\section*{Depth law for laser charge injection with two-photon absorption}

\subsection*{Premises and notation}

A light pulse of photon energy $h\nu$ enters a homogeneous semiconductor slab through the plane $z=0$ and travels towards the back face at $z=d$. The intensity $I$ is the cycle-averaged power per area inside the material, and $I_0$ is its value just behind the entrance face. All problems rest on three premises.

\begin{enumerate}
\item The beam is collimated: each ray runs parallel to the $z$ axis at a fixed distance $r$ from the beam axis and exchanges no energy with other rays. The envelope moves at a constant group velocity $v_g$ without dispersion, and all photons are assigned the same energy $h\nu$. Neither face reflects.
\item The light loses the power $\alpha I+\beta I^2$ per volume. This defines the one-photon coefficient $\alpha>0$ and the two-photon coefficient $\beta>0$. Both are constants, and the carriers created by the pulse absorb no light.
\item Both losses are interband transitions. An event of either kind creates one electron--hole pair, and there is no carrier multiplication.
\end{enumerate}

The injected charge is defined as $Q=eN$, where $N$ is the number of pairs created and $e$ is the elementary charge.

\subsection*{Problem 1. Energy balance and pair rate}

(a) Show that each time slice of each ray obeys an ordinary differential equation in $z$. (b) Find the number $G$ of pairs created per volume and time. (c) At which intensity do the two channels absorb equal power, and at which do they create pairs at equal rates?

\paragraph{Solution.}
(a) The pulse carries the energy flux $I$ and the energy density $I/v_g$. With the laboratory time $t'$, the energy balance reads
\begin{equation}
\frac{1}{v_g}\frac{\partial I}{\partial t'}+\frac{\partial I}{\partial z}=-\alpha I-\beta I^2 .
\end{equation}
Introduce the retarded time $t=t'-z/v_g$, which labels a slice moving with the pulse. The derivative with respect to $z$ at fixed $t$ is $\partial/\partial z+v_g^{-1}\,\partial/\partial t'$, which is the operator on the left. At fixed $r$ and $t$, therefore,
\begin{equation}\label{eq:ode}
\frac{dI}{dz}=-\alpha I-\beta I^2,\qquad I(0)=I_0(r,t).
\end{equation}

(b) A one-photon event removes the energy $h\nu$ from the light, and a two-photon event removes $2h\nu$. Dividing each loss by the energy removed per event gives the event rates $G_1$ and $G_2$. By premise 3 these are the pair rates:
\begin{equation}\label{eq:G}
G=G_1+G_2=\frac{\alpha I}{h\nu}+\frac{\beta I^2}{2h\nu}.
\end{equation}
The count rests on the photons removed, so it is independent of how their energy is shared between carriers and phonons.

(c) The ratio of the two-photon loss to the one-photon loss is $\beta I/\alpha$, whereas
\begin{equation}\label{eq:ratio}
\frac{G_2}{G_1}=\frac{\beta I}{2\alpha}.
\end{equation}
The absorbed powers are equal at $I=\alpha/\beta$. The pair rates are equal at twice that intensity, $I=2\alpha/\beta$.

\subsection*{Problem 2. The depth law}

(a) Solve Eq.~\eqref{eq:ode} for $I_0>0$. (b) Find the limits $\beta\to0$, $\alpha\to0$ and $I_0\to\infty$. (c) Down to which depth does the two-photon channel create more pairs than the one-photon channel?

\paragraph{Solution.}
(a) Since $I=0$ solves the differential equation and solutions are unique, a solution that starts positive stays positive. We may therefore set $u=1/I$. Then $du/dz=-I^{-2}\,dI/dz$, and the equation becomes linear:
\begin{equation}
\frac{du}{dz}=\alpha u+\beta .
\end{equation}
The combination $u+\beta/\alpha$ grows as $e^{\alpha z}$, so that
\begin{equation}\label{eq:u}
\frac{1}{I(z)}+\frac{\beta}{\alpha}=\left(\frac{1}{I_0}+\frac{\beta}{\alpha}\right)e^{\alpha z}.
\end{equation}
Solving for $I$ gives the depth law
\begin{equation}\label{eq:law}
\boxed{\,I(z)=\frac{I_0\,e^{-\alpha z}}{1+(\beta I_0/\alpha)\left(1-e^{-\alpha z}\right)}\,}
\end{equation}
With the effective length $\ell(z)$ it takes the shorter form
\begin{equation}\label{eq:short}
I(z)=\frac{I_0\,e^{-\alpha z}}{1+\beta I_0\,\ell(z)},\qquad
\ell(z)=\frac{1-e^{-\alpha z}}{\alpha}.
\end{equation}
Inserting Eq.~\eqref{eq:law} into Eq.~\eqref{eq:G} gives the pair rate at every depth.

(b) For $\beta\to0$ the denominator tends to one, and the Beer--Lambert law $I=I_0e^{-\alpha z}$ results. For $\alpha\to0$ we have $\ell\to z$, and hence
\begin{equation}
I(z)=\frac{I_0}{1+\beta I_0z}.
\end{equation}
According to Eq.~\eqref{eq:u}, $I(z)$ increases with $I_0$ at fixed depth. For $z>0$ it approaches the finite limit
\begin{equation}
\lim_{I_0\to\infty}I(z)=\frac{\alpha}{\beta\left(e^{\alpha z}-1\right)}.
\end{equation}
This limit is thus an upper bound on the intensity at depth $z$ for every entrance intensity.

(c) Define $s=\beta I_0/\alpha$. The intensity falls monotonically with depth, so by Eq.~\eqref{eq:ratio} a region with $G_2>G_1$ exists if $s>2$ and is absent otherwise. Its end $z_\times$ follows from putting $I=2\alpha/\beta$ into Eq.~\eqref{eq:u}. After multiplication by $\alpha/\beta$ this gives $3/2=(1+1/s)\,e^{\alpha z_\times}$, or
\begin{equation}\label{eq:zx}
z_\times=\frac{1}{\alpha}\ln\frac{3s}{2(1+s)}<\frac{1}{\alpha}\ln\frac32 .
\end{equation}
If $z_\times>d$, the two-photon rate is the larger one throughout the slab.

\subsection*{Problem 3. Pairs created in the whole slab}

For one ray and one time slice, find the powers per area $A_1$ and $A_2$ absorbed by the two channels, and the number $\Gamma$ of pairs created per area and time. Show that the number of pairs per absorbed photon lies between $1/2$ and $1$.

\paragraph{Solution.}
Introduce the abbreviations
\begin{equation}\label{eq:abbr}
L=\ell(d),\qquad a=\alpha L=1-e^{-\alpha d},\qquad q=\beta I_0L .
\end{equation}
Here $a$ is the fraction that the slab would absorb for $\beta=0$. Equation~\eqref{eq:short} gives the transmitted intensity and the total absorbed power per area $A$:
\begin{equation}\label{eq:A}
I(d)=I_0\,\frac{1-a}{1+q},\qquad A=I_0-I(d)=I_0\,\frac{a+q}{1+q}.
\end{equation}
Because $d\ell/dz=e^{-\alpha z}$, the depth law can be written as a derivative,
\begin{equation}
I(z)=\frac{1}{\beta}\,\frac{d}{dz}\ln\left[1+\beta I_0\,\ell(z)\right].
\end{equation}
The one-photon part follows at once:
\begin{equation}\label{eq:A1}
A_1=\int_0^d\alpha I\,dz=\frac{\alpha}{\beta}\ln(1+q)=a\,I_0\,\frac{\ln(1+q)}{q}.
\end{equation}
Integration of Eq.~\eqref{eq:ode} over the slab gives $A=A_1+A_2$, so that
\begin{equation}\label{eq:A2}
A_2=\int_0^d\beta I^2\,dz=I_0\left[\frac{a+q}{1+q}-a\,\frac{\ln(1+q)}{q}\right].
\end{equation}
By Eq.~\eqref{eq:G}, $h\nu\,\Gamma=A_1+A_2/2=(A+A_1)/2$. Therefore
\begin{equation}\label{eq:Gamma}
\Gamma=\int_0^dG\,dz=\frac{I_0}{2h\nu}\left[\frac{a+q}{1+q}+a\,\frac{\ln(1+q)}{q}\right].
\end{equation}
The slab absorbs $A/h\nu$ photons per area and time. The yield per absorbed photon is
\begin{equation}
\eta=\frac{h\nu\,\Gamma}{A}=\frac12\left(1+\frac{A_1}{A}\right).
\end{equation}
Both $A_1$ and $A_2$ are integrals of positive functions. Hence $0<A_1<A$, and $1/2<\eta<1$.

\subsection*{Problem 4. Does two-photon absorption raise the charge?}

Expand $\Gamma$ to first order in $q$ at fixed $I_0$, and find the thickness at which the correction changes sign. Then find $\Gamma$ for a slab of unlimited thickness.

\paragraph{Solution.}
For $q<1$ use $1/(1+q)=1-q+O(q^2)$ and $\ln(1+q)/q=1-q/2+O(q^2)$. Equations~\eqref{eq:A1} and \eqref{eq:A2} become
\begin{equation}
\frac{A_1}{I_0}=a-\frac{a}{2}\,q+O(q^2),\qquad
\frac{A_2}{I_0}=\left(1-\frac a2\right)q+O(q^2).
\end{equation}
The two-photon channel creates pairs of its own, but it also removes light from the one-photon channel. The sum of the two effects is
\begin{equation}
\Gamma=\frac{I_0}{h\nu}\left[a+\frac{2-3a}{4}\,q+O(q^2)\right].
\end{equation}
The first-order correction vanishes at $a=2/3$, that is at $\alpha d=\ln3$. Weak two-photon absorption raises the charge in a thinner slab and lowers it in a thicker one.

For $d\to\infty$ we have $a\to1$ and $q\to s$, and Eq.~\eqref{eq:Gamma} gives
\begin{equation}
\Gamma=\frac{I_0}{2h\nu}\left[1+\frac{\ln(1+s)}{s}\right].
\end{equation}
This tends to $I_0/h\nu$ for $s\to0$ and to half that value for $s\to\infty$. In such a slab every photon is absorbed, so each two-photon event makes one pair out of two photons that would otherwise have made two.

\subsection*{Problem 5. A Gaussian pulse}

The entrance intensity is
\begin{equation}
I_0(r,t)=I_p\exp\left(-\frac{2r^2}{w^2}-\frac{t^2}{\tau^2}\right),
\end{equation}
so that $w$ is the $1/e^2$ radius and $\tau$ is the $1/e$ half-duration of the intensity. Let $q_p=\beta I_pL<1$. (a) Relate $I_p$ to the pulse energy $W$. (b) Find the transmitted energy, the energies absorbed by the two channels and the pair number $N$. (c) Find the number of pairs per unit depth.

\paragraph{Solution.}
(a) For a positive integer $k$, the radial and temporal Gaussian integrals give
\begin{equation}
\int_{-\infty}^{\infty}\!dt\int_0^\infty\!2\pi r\,dr\;I_0^k
=I_p^k\,\frac{\pi w^2}{2k}\,\frac{\sqrt\pi\,\tau}{\sqrt k}.
\end{equation}
The case $k=1$ is the pulse energy. Writing $\langle\,\cdot\,\rangle$ for this integral over area and time, we obtain
\begin{equation}\label{eq:mom}
I_p=\frac{2W}{\pi^{3/2}w^2\tau},\qquad
\langle I_0^k\rangle=\frac{W\,I_p^{\,k-1}}{k^{3/2}}.
\end{equation}

(b) Since $q\le q_p<1$ on every ray and in every slice, Eqs.~\eqref{eq:A} and \eqref{eq:A1} have the expansions
\begin{equation}
I(d)=(1-a)\sum_{k=1}^\infty(-\beta L)^{k-1}I_0^k,\qquad
A_1=a\sum_{k=1}^\infty\frac{(-\beta L)^{k-1}}{k}\,I_0^k .
\end{equation}
The integrals of the absolute values of the terms are bounded by the convergent geometric series $W\sum_k q_p^{k-1}$, so we may integrate term by term. Define
\begin{equation}\label{eq:Phi}
\Phi_m(x)=\sum_{k=1}^\infty\frac{(-x)^{k-1}}{k^m}.
\end{equation}
With Eq.~\eqref{eq:mom}, the transmitted energy $W_T=\langle I(d)\rangle$ and the absorbed energies $W_1=\langle A_1\rangle$ and $W_2=\langle A_2\rangle$ are
\begin{equation}\label{eq:W}
W_T=(1-a)\,W\,\Phi_{3/2}(q_p),\qquad
W_1=a\,W\,\Phi_{5/2}(q_p),\qquad
W_2=W-W_T-W_1 .
\end{equation}
The pair number $N=(W_1+W_2/2)/h\nu$ is then
\begin{equation}\label{eq:N}
N=\frac{W}{2h\nu}\left[1-(1-a)\,\Phi_{3/2}(q_p)+a\,\Phi_{5/2}(q_p)\right].
\end{equation}
For $\beta=0$ it reduces to $N_{\mathrm{lin}}=aW/h\nu$. Keeping two terms of each series gives
\begin{equation}\label{eq:weak}
\frac{N}{N_{\mathrm{lin}}}=1+\frac{2-3a}{8\sqrt2\,a}\,q_p+O(q_p^2).
\end{equation}

(c) At depth $z$ put $q_z=\beta I_p\,\ell(z)$, which does not exceed $q_p$. The expansion used in (b) gives $\langle I\rangle=We^{-\alpha z}\Phi_{3/2}(q_z)$. For the square of the intensity use $(1+x)^{-2}=\sum_{k\ge1}k(-x)^{k-1}$ together with Eq.~\eqref{eq:mom}:
\begin{equation}
\langle I^2\rangle=W I_p\,e^{-2\alpha z}\,\Psi(q_z),\qquad
\Psi(x)=\sum_{k=1}^\infty\frac{k\,(-x)^{k-1}}{(k+1)^{3/2}}.
\end{equation}
The number of pairs per unit depth is $\langle G\rangle$, that is
\begin{equation}\label{eq:dN}
\frac{dN}{dz}=\frac{W}{h\nu}\left[\alpha\,e^{-\alpha z}\,\Phi_{3/2}(q_z)
+\frac{\beta I_p}{2}\,e^{-2\alpha z}\,\Psi(q_z)\right].
\end{equation}
At the entrance face $\Phi_{3/2}(0)=1$ and $\Psi(0)=2^{-3/2}$. There, integration over the pulse reduces the ratio of two-photon to one-photon pairs by the factor $2^{-3/2}$ from its value at the pulse centre.

\subsection*{Problem 6. A cooled silicon detector}

A pulse of wavelength $\lambda=1064$ nm and energy $W=100$ nJ, with $w=50\,\mu\mathrm{m}$ and $\tau=0.2$ ps, enters a silicon detector of thickness $d=300\,\mu\mathrm{m}$ held at $200$ K. The compiled fundamental gap of silicon is $1.12$ eV at $300$ K (Wing 2021), and the compiled direct gap is $3.35$ eV (Tiago 2004, temperature not stated).

Describe the cooled detector by a model that obeys premises 1 to 3. It has the compiled direct gap, an assumed fundamental gap of $1.15$ eV, and the assumed coefficients $\alpha=2\,\mathrm{cm^{-1}}$ and $\beta=1.5$ cm/GW. The temperature enters through these assumed values, and the results below are those of the model.

(a) Compare the photon energy with the gaps. (b) Find the depth profiles of the peak intensity, the peak pair rates and the injected charge. (c) Find the energy balance and the total charge. (d) At which pulse energy does the charge exceed the linear prediction by $\delta=1\,\%$, to first order in $q_p$?

\paragraph{Solution.}
(a) The photon energy is $h\nu=hc/\lambda=1.165$ eV. It lies $45$ meV above the compiled fundamental gap and $15$ meV above the gap assumed for the cooled detector, which is consistent with an interband linear loss. The energy of two photons, $2h\nu=2.33$ eV, is below the direct gap. Both channels of the model are therefore indirect transitions.

(b) Equations~\eqref{eq:abbr} and \eqref{eq:mom} give
\begin{equation}
a=0.0582,\qquad L=291\,\mu\mathrm{m},\qquad
I_p=7.18\,\mathrm{GW/cm^2},\qquad q_p=0.314.
\end{equation}
The condition $q_p<1$ of Problem 5 is met. The pair rates are equal at $2\alpha/\beta=2.67\,\mathrm{GW/cm^2}$. At the pulse centre, $r=0$ and $t=0$, we have $s=5.39$, and Eq.~\eqref{eq:zx} gives $z_\times=1.18$ mm. This exceeds $d$, so at the pulse centre the two-photon rate is the larger one at every depth of the detector.

In the table, $I$, $G_1$ and $G_2$ refer to the pulse centre and follow from Eqs.~\eqref{eq:law} and \eqref{eq:G}. The last column, $dQ/dz=e\,dN/dz$, refers to the whole pulse and follows from Eq.~\eqref{eq:dN}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$z$ & $I$ & $G_1$ & $G_2$ & $dQ/dz$ \\
($\mu$m) & (GW/cm$^2$) & (cm$^{-3}$\,s$^{-1}$) & (cm$^{-3}$\,s$^{-1}$) & (pC/$\mu$m) \\
\hline
$0$ & $7.18$ & $7.70 \times 10^{28}$ & $2.07 \times 10^{29}$ & $33.5$ \\
$100$ & $6.36$ & $6.82 \times 10^{28}$ & $1.63 \times 10^{29}$ & $30.3$ \\
$200$ & $5.70$ & $6.10 \times 10^{28}$ & $1.30 \times 10^{29}$ & $27.6$ \\
$300$ & $5.15$ & $5.52 \times 10^{28}$ & $1.07 \times 10^{29}$ & $25.3$ \\
\hline
\end{tabular}
\end{center}

The charge per unit depth at the back face is $0.756$ times that at the entrance. For $\beta=0$ this ratio would be $e^{-\alpha d}=0.942$, so two-photon absorption makes the injection less uniform in depth.

(c) Summing the series \eqref{eq:Phi} gives $\Phi_{3/2}(q_p)=0.905$ and $\Phi_{5/2}(q_p)=0.950$. Equation~\eqref{eq:W} then divides the pulse energy into
\begin{equation}
W_T=85.2\,\mathrm{nJ},\qquad
W_1=5.53\,\mathrm{nJ},\qquad
W_2=9.25\,\mathrm{nJ}.
\end{equation}
The one-photon channel injects $eW_1/h\nu=4.75$ nC, and the two-photon channel injects $eW_2/2h\nu=3.97$ nC. Over the whole pulse, the two-photon channel thus absorbs more energy than the one-photon channel but creates fewer pairs. The totals are
\begin{equation}
\boxed{\,N=5.44 \times 10^{10},\qquad Q=8.72\,\mathrm{nC}\,}
\end{equation}
which corresponds to $0.687$ pairs per absorbed photon. The linear prediction is $eN_{\mathrm{lin}}=5.00$ nC, so two-photon absorption raises the charge by the factor $1.74$.

(d) Here $\alpha d=0.060$ is below $\ln3$, so the first-order correction is positive. Setting it equal to $\delta$ in Eq.~\eqref{eq:weak} gives
\begin{equation}
q_\delta=\frac{8\sqrt2\,a\,\delta}{2-3a}=0.00361.
\end{equation}
At fixed $w$ and $\tau$ the parameter $q_p$ is proportional to the pulse energy, and the energy sought is
\begin{equation}
W_\delta=W\,\frac{q_\delta}{q_p}=1.15\,\mathrm{nJ}.
\end{equation}
At this energy the full expression \eqref{eq:N} gives a charge that exceeds the linear prediction by $0.998\,\%$.

At higher pulse energies the full result \eqref{eq:N} bends below the straight line of Eq.~\eqref{eq:weak}, reaching $N/N_{\mathrm{lin}}=1.74$ instead of $1.87$ at $W=100$ nJ. The figure shows both against $W$ within the range $q_p<1$, together with the contributions of the two channels, for $d=300\,\mu\mathrm{m}$ and unchanged $w$, $\tau$, $\alpha$ and $\beta$. The one-photon contribution falls below the linear prediction because two-photon absorption removes light from it, but the two-photon contribution more than makes up the loss and overtakes it somewhat above the energy of part (c).

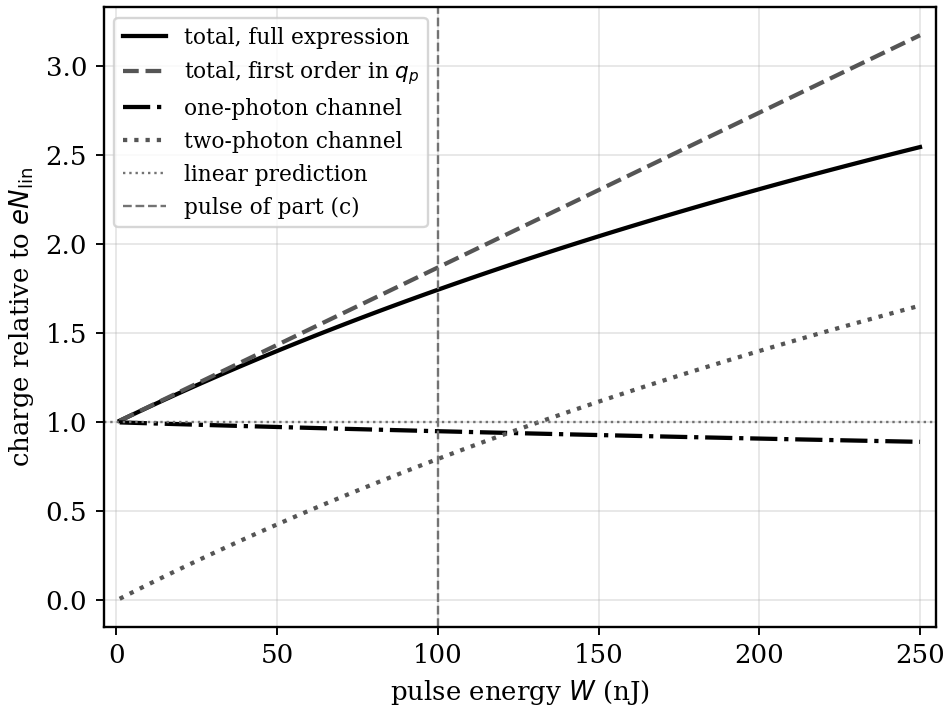

